# Full-depletion threshold of a diamond deep-depletion MOSFET

A positive gate voltage drives holes out of a p-type diamond layer, and the channel closes when the depleted region reaches the insulating substrate. The gate voltage at which this happens, called the pinch-off voltage or full-depletion threshold, is

$$V_P=V_{FB}+\frac{qN_At}{C_{ox}}+\frac{qN_At^2}{2\varepsilon_s}. \tag{1}$$

Here $V_{FB}$ is the flat-band voltage, $q$ the positive elementary charge, $N_A$ the net acceptor density, $t$ the thickness of the layer, $\varepsilon_s$ its permittivity and $C_{ox}$ the oxide capacitance per unit area. The comments below derive Eq. (1), one step at a time.

## 1. On the structure and the premises

The coordinate $x$ runs from the oxide–diamond interface into the diamond. The oxide fills $-t_{ox}<x<0$, the doped layer $0<x<t$ and the substrate $x>t$. Permittivities are absolute, so $C_{ox}=\varepsilon_{ox}/t_{ox}$. Charges $Q$ and capacitances $C$ are taken per unit area, and the electric field $\mathcal E$ is positive along $+x$. Source and drain are held at one potential, from which the voltage $V_G$ of the metal gate is measured.

- **P1, geometry.** The gate is long and wide, so that the electrostatics is one-dimensional. Each material has a constant permittivity.
- **P2, doping.** The layer contains uniform densities $N_{\rm acc}$ of acceptors and $N_{\rm don}<N_{\rm acc}$ of compensating donors. The donors stay ionised at every bias. The net acceptor density is $N_A=N_{\rm acc}-N_{\rm don}$.
- **P3, holes.** The free holes obey Boltzmann statistics at temperature $T$. They and the acceptors are in equilibrium with the contacts and share their Fermi level $E_F$.
- **P4, substrate.** The substrate and its interface with the layer carry no charge, and no field is applied from behind.
- **P5, oxide.** The oxide conducts no current and has no charge in its volume. Its interface with the diamond carries a fixed charge $Q_f$ and no traps whose charge changes with bias.
- **P6, no inversion.** There are no conduction electrons in the layer or at its surface.
- **P7, depletion approximation.** The layer is divided at a sharp edge $x=W$ into a region emptied of holes and a neutral region.

Comments 2 to 5 and comment 9 do not use P7.

## 2. On the zero of potential

At pinch-off no neutral region is left under the gate, so the zero of the potential $\psi$ has to be defined without one. Let $E_{V0}$ be the position that the valence-band edge has in neutral material with Fermi level $E_F$, and define $\psi$ by

$$E_V(x)=E_{V0}-q\psi(x).$$

Positive $\psi$ bends the bands downward, and $\mathcal E=-d\psi/dx$. With $N_V$ the effective density of states of the valence band and $k$ Boltzmann's constant, P3 gives the hole density

$$p(x)=N_V\,e^{-[E_F-E_V(x)]/kT}=p_0\,e^{-q\psi(x)/kT}, \tag{2}$$

where $p_0$ is its value in neutral material. The contacts fix $E_F$, and thus the zero of $\psi$, at every gate voltage. The value at the oxide interface is written $\psi_s=\psi(0)$.

## 3. On the net acceptor density when few acceptors are ionised

Let the acceptor level lie an energy $E_a$ above the valence-band edge and have the degeneracy factor $g$. By Fermi–Dirac statistics the ratio of ionised to neutral acceptors is $g^{-1}\exp[(E_F-E_V-E_a)/kT]$. Eliminating $E_F-E_V$ with Eq. (2) turns this ratio into $p_1/p$, where

$$p_1=\frac{N_V}{g}\,e^{-E_a/kT}.$$

The neutral fraction of the acceptors is therefore $p/(p+p_1)$, and the ionised fraction is $p_1/(p+p_1)$. Adding the charges of holes, donors and ionised acceptors gives

$$\rho=q\left(p+N_{\rm don}-\frac{N_{\rm acc}\,p_1}{p+p_1}\right)=-q\,(N_A-h), \tag{3}$$

with

$$h=p+\frac{N_{\rm acc}\,p}{p+p_1}.$$

The quantity $h$ counts all holes, the free ones and those bound to neutral acceptors. In neutral material $\rho=0$, so $h=N_A$. Multiplied out, this condition reads $p_0^2+(N_{\rm don}+p_1)\,p_0-p_1N_A=0$, and its positive root is

$$p_0=\frac12\left[\sqrt{(N_{\rm don}+p_1)^2+4p_1N_A}-(N_{\rm don}+p_1)\right]. \tag{4}$$

A deep acceptor has a small $p_1$ and hence a small $p_0$. The charge of the depleted region does not inherit this smallness. Since $p/(p+p_1)<p/p_1$, Eq. (2) gives

$$h<p_0\left(1+\frac{N_{\rm acc}}{p_1}\right)e^{-q\psi/kT}. \tag{5}$$

As the bands bend down, the bound holes leave along with the free ones, and $\rho$ tends to $-qN_A$ whatever the value of $E_a$. The gate has to remove the whole of $h$, which is why Eq. (1) contains $N_A$ and not $p_0$.

## 4. On what the insulating substrate contributes

The substrate supplies a boundary condition. By Gauss's law the displacement field is uniform in an uncharged slab, and by P4 its value there is zero. The back interface is uncharged too, so the displacement is continuous across it, and

$$\mathcal E(t)=0. \tag{6}$$

The permittivity of the substrate has dropped out. Integrating $d\mathcal E/dx=\rho/\varepsilon_s$ across the layer and using Eq. (6) relates the field just inside the diamond to the total charge $Q_s$ of the layer:

$$\varepsilon_s\,\mathcal E(0^+)=-Q_s,\qquad Q_s=\int_0^t\rho\,dx. \tag{7}$$

A depleted layer has $Q_s<0$, so the field points from the gate into the diamond.

## 5. On what the flat-band voltage contains

By P5 the oxide field $\mathcal E_{ox}$ is uniform. Gauss's law at the interface gives $\varepsilon_s\mathcal E(0^+)-\varepsilon_{ox}\mathcal E_{ox}=Q_f$. With Eq. (7), the potential drop across the oxide is

$$V_{ox}=\mathcal E_{ox}t_{ox}=-\frac{Q_s+Q_f}{C_{ox}}. \tag{8}$$

Let $\Phi_m$ and $\Phi_s$ be the work functions of the gate and of neutral diamond, with any fixed interface dipole included in them. The Fermi level of the gate lies at $E_F-qV_G$, so the vacuum level at the gate is $E_F-qV_G+\Phi_m$. In neutral diamond it is $E_F+\Phi_s$. The first exceeds the second by $-q$ times the electrostatic potential difference $V_{ox}+\psi_s$, and therefore

$$V_G=\frac{\Phi_m-\Phi_s}{q}+V_{ox}+\psi_s.$$

Flat band is the state with $\psi=0$ throughout the layer, for which $Q_s=0$. Inserting Eq. (8) gives

$$V_{FB}=\frac{\Phi_m-\Phi_s}{q}-\frac{Q_f}{C_{ox}}, \tag{9}$$

and subtracting this from the general relation leaves

$$V_G-V_{FB}=\psi_s-\frac{Q_s}{C_{ox}}. \tag{10}$$

The fixed charge cancels in the subtraction because, by P5, it is the same in both states.

In terms of the electron affinity $\chi$ and the band gap $E_g$, the work function of the diamond is

$$\Phi_s=\chi+E_g-\zeta,\qquad \zeta=E_F-E_{V0}=kT\ln\frac{N_V}{p_0}.$$

The acceptor energy and the temperature thus enter the threshold through $\zeta$, which is part of $V_{FB}$.

## 6. On the two integrations that give the result

Premise P7 sets $h=0$ for $0<x<W$ and $h=N_A$ for $W<x<t$. The second region is uncharged, so by Eq. (6) it is free of field, and it has $p=p_0$, so by Eq. (2) its potential is zero. In the first region Poisson's equation and its boundary conditions are

$$\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon_s},\qquad \psi(W)=0,\qquad \left.\frac{d\psi}{dx}\right|_{W}=0.$$

Integrating once from $W$ gives the field, and integrating again gives the potential:

$$\mathcal E(x)=\frac{qN_A}{\varepsilon_s}(W-x),\qquad \psi(x)=\frac{qN_A}{2\varepsilon_s}(W-x)^2.$$

Hence $\psi_s=qN_AW^2/2\varepsilon_s$ and $Q_s=-qN_AW$. Substitution in Eq. (10) yields

$$V_G=V_{FB}+\frac{qN_AW}{C_{ox}}+\frac{qN_AW^2}{2\varepsilon_s},\qquad 0\le W\le t. \tag{11}$$

The right side increases monotonically with $W$, so each gate voltage in this range belongs to one depletion width. For a constant hole mobility $\mu$ the neutral region has the sheet conductance

$$G=q\mu p_0\,(t-W),$$

which vanishes at $W=t$. Putting $W=t$ in Eq. (11) gives

$$\boxed{V_P=V_{FB}+\frac{qN_At}{C_{ox}}+\frac{qN_At^2}{2\varepsilon_s}}$$

under premises P1 to P7. This is Eq. (1). Both added terms are positive, so $V_P>V_{FB}$. The channel is open for $V_G<V_P$, and the transistor conducts at zero gate voltage if $V_P>0$.

The fields at pinch-off follow from Eqs. (7) and (8):

$$\mathcal E(0^+)=\frac{qN_At}{\varepsilon_s},\qquad \mathcal E_{ox}=\frac{qN_At-Q_f}{\varepsilon_{ox}}. \tag{12}$$

Doping and thickness enter them through the product $N_At$. At a fixed value of this product, halving the thickness leaves both fields and the oxide term of Eq. (1) unchanged, and halves the last term.

## 7. On the factor one half, which one term has and the other lacks

Moving the depletion edge by $dW$ adds the charge $qN_A\,dW$ to the gate. By Eq. (11) it takes the voltage $dV_G=qN_A(1/C_{ox}+W/\varepsilon_s)\,dW$. The ratio of the two is the gate capacitance $C$, with

$$\frac1C=\frac{1}{C_{ox}}+\frac{W}{\varepsilon_s}. \tag{13}$$

Each slice of charge is thus removed through the oxide in series with the diamond already depleted. Summing over the slices gives

$$V_P-V_{FB}=\int_0^t qN_A\left(\frac1{C_{ox}}+\frac{x}{\varepsilon_s}\right)dx=qN_At\left(\frac{1}{C_{ox}}+\frac{t/2}{\varepsilon_s}\right).$$

The flux from every slice crosses the whole oxide, but it crosses a thickness $x$ of diamond, and the mean of $x$ over a uniform layer is $t/2$. The factor one half marks the centroid of the depletion charge.

Define $\ell=\varepsilon_s/C_{ox}$, the thickness of diamond that has the capacitance of the oxide. The last term of Eq. (1) is then $t/2\ell$ times the oxide term, and it is the larger of the two when $t>2\ell$. It does not contain $t_{ox}$, so thinning the oxide cannot bring $V_P-V_{FB}$ below $qN_At^2/2\varepsilon_s$.

With the same length, Eq. (11) becomes $W^2+2\ell W=2\varepsilon_s(V_G-V_{FB})/qN_A$. Its non-negative root is

$$W=\sqrt{\ell^2+\frac{2\varepsilon_s(V_G-V_{FB})}{qN_A}}-\ell,\qquad V_{FB}\le V_G\le V_P. \tag{14}$$

Differentiating Eq. (1) at fixed doping gives the sensitivity of the threshold to the thickness,

$$\frac{\partial V_P}{\partial t}=qN_A\left(\frac1{C_{ox}}+\frac{t}{\varepsilon_s}\right)=\frac{qN_A}{C_P}, \tag{15}$$

where $C_P$ is the capacitance of Eq. (13) as $W$ approaches $t$.

## 8. On the word "deep"

Suppose for this step that conduction electrons were present and shared the Fermi level of the holes. At the surface the conduction-band edge lies $E_g-\zeta-q\psi_s$ above $E_F$. With $N_C$ the effective density of states of that band, Boltzmann statistics would give the surface density

$$n(0)=N_C\,e^{-(E_g-\zeta-q\psi_s)/kT}.$$

Define the onset of inversion by $n(0)=N_A$, where the electrons contribute as much charge density at the surface as the dopants do. For $N_A\ll N_C$ the Boltzmann form holds up to this point. The band bending and the depletion width at the onset are

$$q\psi_{\rm inv}=E_g-\zeta-kT\ln\frac{N_C}{N_A},\qquad W_{\rm inv}=\sqrt{\frac{2\varepsilon_s\psi_{\rm inv}}{qN_A}}. \tag{16}$$

If $t<W_{\rm inv}$, the layer pinches off before the onset, even with electrons in equilibrium. If $t>W_{\rm inv}$, electrons in equilibrium would invert the surface before the depletion edge reached the substrate. Premise P6 then requires the electron population to stay below its equilibrium value for as long as the gate voltage is applied. Depletion beyond $W_{\rm inv}$ in this non-equilibrium state is what is meant by deep depletion.

The effect of electrons collecting at the interface follows from Eq. (9). Let a sheet density $n_s$ of electrons have collected at $x=0$ since flat band, either free or in traps. It acts as a change of $Q_f$ by $-qn_s$ and leaves Poisson's equation inside the layer as it was. The gate voltage needed for $W=t$ therefore rises by

$$\Delta V_P=\frac{qn_s}{C_{ox}}. \tag{17}$$

For Eq. (1) to hold within a tolerance $\delta V$ against such charge, $n_s$ must stay below $C_{ox}\,\delta V/q$.

## 9. On the holes that remain at pinch-off

Equation (2) gives a positive hole density at every finite potential. The meaning of $V_P$ without a sharp depletion edge is found by dropping P7 and keeping P1 to P6.

For any charge distribution, Poisson's equation with Eq. (6) gives $d\psi/dx=\varepsilon_s^{-1}\int_x^t\rho\,dx'$. Integrate this from $0$ to $x$ and exchange the order of integration. The charge at $x'$ then contributes over a length $\min(x,x')$. Taking $\psi_s$ from Eq. (10),

$$\psi(x)=V_G-V_{FB}+\int_0^tK(x,x')\,\rho(x')\,dx',$$

$$K(x,x')=\frac1{C_{ox}}+\frac{\min(x,x')}{\varepsilon_s}.$$

Now insert $\rho=-qN_A+qh$ from Eq. (3). For the uniform part one needs

$$\int_0^t\min(x,x')\,dx'=\frac{x^2}{2}+x(t-x)=\frac{t^2}{2}-\frac{(t-x)^2}{2}.$$

The terms independent of $x$ assemble into the expression (1), and the potential becomes

$$\psi(x)=V_G-V_P+\frac{qN_A}{2\varepsilon_s}(t-x)^2+q\int_0^tK(x,x')\,h(x')\,dx'. \tag{18}$$

Both $K$ and $h$ are positive, so the last term is positive, and omitting it gives a lower bound on $\psi$. By Eq. (2) this is an upper bound on the hole density:

$$p(x)<p_0\,e^{-q(V_G-V_P)/kT}\,e^{-(t-x)^2/2L^2},\qquad L=\sqrt{\frac{\varepsilon_skT}{q^2N_A}}.$$

The length $L$ is the Debye length formed with the net acceptor density. The bound is a half Gaussian of width $L$ that peaks at the substrate. Integrating it over the layer bounds the sheet density $P=\int_0^tp\,dx$ of free holes, relative to its flat-band value $p_0t$:

$$\frac{P}{p_0t}<\sqrt{\frac\pi2}\,\frac Lt\,\operatorname{erf}\!\left(\frac{t}{\sqrt2\,L}\right)e^{-q(V_G-V_P)/kT}. \tag{19}$$

At constant mobility the same bound holds for the sheet conductance relative to its flat-band value. At $V_G=V_P$ the remaining fraction is less than $\sqrt{\pi/2}\,L/t$. Above $V_P$ the bound falls tenfold for each increase of the gate voltage by $(kT/q)\ln10$. For $t\gg L$, Eq. (1) therefore marks a gate voltage at which the channel has lost all but a small fraction of its holes and beyond which the remainder is exponentially bounded.

## 10. Numerical illustration

Take a channel of thickness $t$ = 500 nm with a net acceptor density $N_A$ = 2 × 10¹⁶ cm$^{-3}$, at $T$ = 300 K. The other parameters are assumed values for a model diamond layer and a model gate oxide, and the results are those of this model. The fixed charge $Q_f$ is assumed to be zero.

| Assumed parameter | Value |
|---|---|
| Relative permittivity of the layer | 5.7 |
| Relative permittivity of the oxide | 9 |
| Oxide thickness $t_{ox}$ | 40 nm |
| Flat-band voltage $V_{FB}$ | −2 V |
| Band gap $E_g$ | 5.5 eV |
| Acceptor energy $E_a$ | 0.4 eV |
| Degeneracy factor $g$ | 4 |
| Donor density $N_{\rm don}$ | 10¹⁵ cm$^{-3}$ |
| Density of states $N_V$ | 2 × 10¹⁹ cm$^{-3}$ |
| Density of states $N_C$ | 10¹⁹ cm$^{-3}$ |

**Charge to be removed.** The layer holds $N_At$ = 1.00 × 10¹² cm$^{-2}$ of free and bound holes. Equation (4) gives $p_0$ = 1.87 × 10¹³ cm$^{-3}$, so the free holes make up 0.094 per cent of that total, and $\zeta$ = 0.359 eV. By Eq. (5), the charge density is nevertheless within one per cent of $-qN_A$ wherever $\psi$ exceeds 0.197 V.

**Threshold.** The oxide has $C_{ox}$ = 199 nF/cm², which corresponds to $\ell$ = 25.3 nm. The terms of Eq. (1) are:

| Term | Value (V) |
|---|---|
| $V_{FB}$ | -2.00 |
| $qN_At/C_{ox}$ | 0.80 |
| $qN_At^2/2\varepsilon_s$ | 7.94 |
| Sum, $V_P$ | 6.74 |

The drop across the diamond is 9.87 times the drop across the oxide. By Eq. (15), each additional nanometre of channel raises the threshold by 33.4 mV. The fields of Eq. (12) are 3.17 × 10⁵ V/cm at the diamond surface and 2.01 × 10⁵ V/cm in the oxide.

**State at zero gate voltage.** The threshold is positive, so the model transistor is normally on. At $V_G=0$, in the depletion approximation (P7), Eq. (14) gives $W$ = 227 nm, and the neutral region takes up 54.6 per cent of the layer thickness.

**Depth of the depletion.** Equation (16) gives $\psi_{\rm inv}$ = 4.98 V and $W_{\rm inv}$ = 396 nm, which is less than $t$. The band bending at pinch-off, 7.94 V, even exceeds $E_g/q$. This channel is therefore closed in deep depletion. By Eq. (17), the threshold stays within 0.1 V of the value above as long as fewer than 1.24 × 10¹¹ electrons per cm² collect at the interface.

The oxide and diamond terms of Eq. (1) are compared below with their sum $V_P-V_{FB}$ as the thickness $t$ is varied, at fixed $N_A$ = 2 × 10¹⁶ cm$^{-3}$ and $t_{ox}$ = 40 nm. The two terms are equal at $t=2\ell$ = 50.7 nm, around which the sum passes from the linear growth of the oxide term to the quadratic growth of the diamond term. Layers thicker than $W_{\rm inv}$ = 396 nm, the 500 nm channel among them, close in deep depletion, and there the diamond term makes up nearly all of the sum.

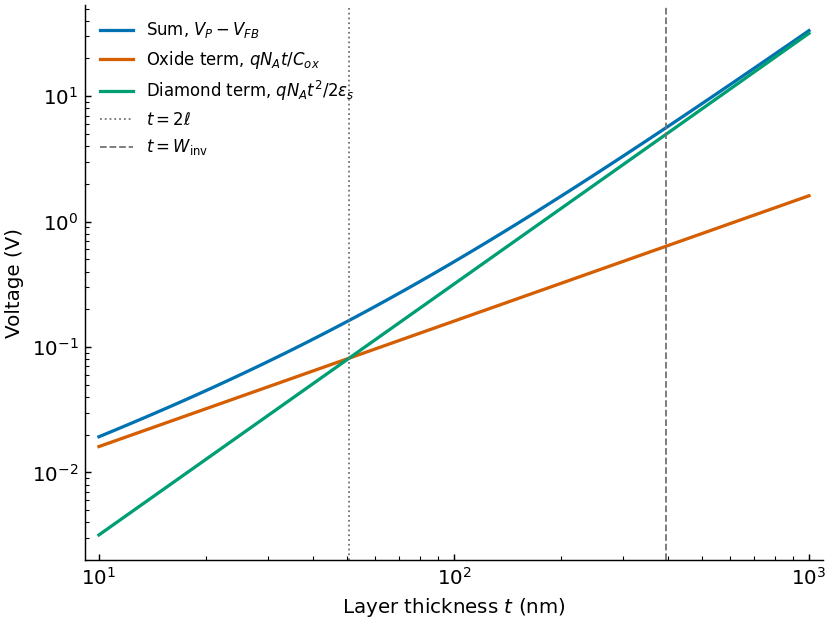

**Remaining holes.** The Debye length is $L$ = 20.2 nm. At the threshold $V_P$ = 6.74 V, Eq. (19) limits the free holes to less than 5.06 per cent of their flat-band number. A further 0.3 V on the gate lowers this limit to a fraction 4.6 × 10⁻⁷ of the flat-band number.